When a hydrogen atom in its ground state interacts with the quantized radiation field, its energy shifts. In the nonrelativistic dipole treatment, each transition contributes to this shift with a weight: oscillator strength times the square of the excitation energy $w$. The weights are normalized to a total of 1. The blue curves show the exact continuum part; the other two are model power laws with the same continuum weight.

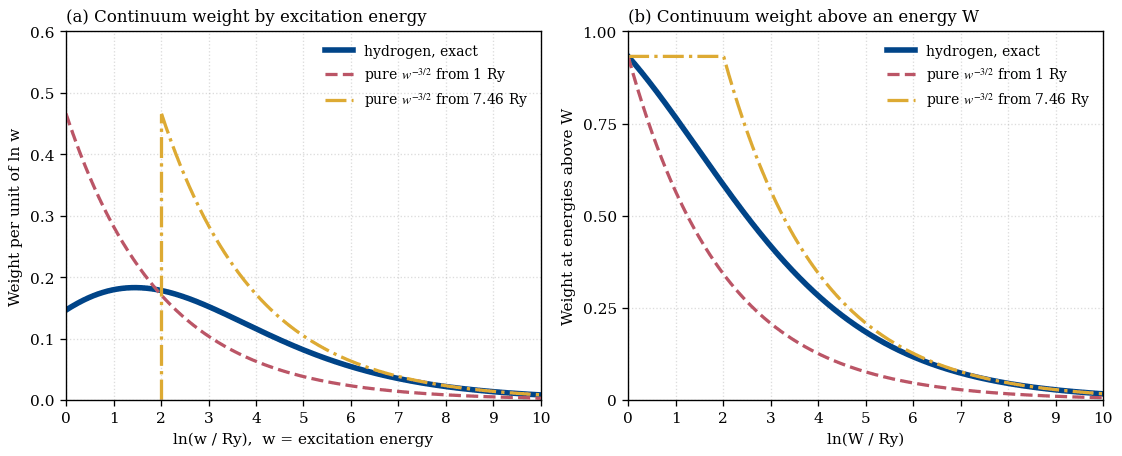

The shift depends on a mean excitation energy $k_0$, defined by $\ln k_0=\langle\ln w\rangle$, with energies in rydberg (Ry) and the average taken over all weights. Bound levels change $\ln k_0$ by only about $-0.01$. Ionization takes 1 Ry. Roughly how large is $k_0$?

**A.** 4 Ry  
**B.** 12 Ry  
**C.** 20 Ry  
**D.** 40 Ry

**Answer: C.** The area under the blue curve in panel (b) gives the continuum part of $\langle\ln w\rangle$. A portion of weight at energy $w$ is counted at every threshold $W$ from 1 Ry up to $w$, so it adds a strip of length $\ln w$. Read the curve's height at 2, 4, 6 and 8, add half the heights at 0 and 10, and multiply the sum by the spacing, 2. The area is about 3, and $e^3\approx20$.

**Why not A?** This is the blue maximum in panel (a), the energy with the most weight per logarithmic interval. The long tail to its right pulls the average of $\ln w$ well past the peak.

**Why not B?** This is the median: follow the 0.50 line in panel (b) to the blue curve. A median ignores how far the upper half of the weight extends; $\langle\ln w\rangle$ does not.

**Why not D?** This follows from the area under the yellow curve in panel (b): a rectangle of about $0.93\times2$ plus an exponential tail of equal area, 3.7 in all. The blue curve runs below it, with a wide gap over the first few units, so the true mean must be smaller.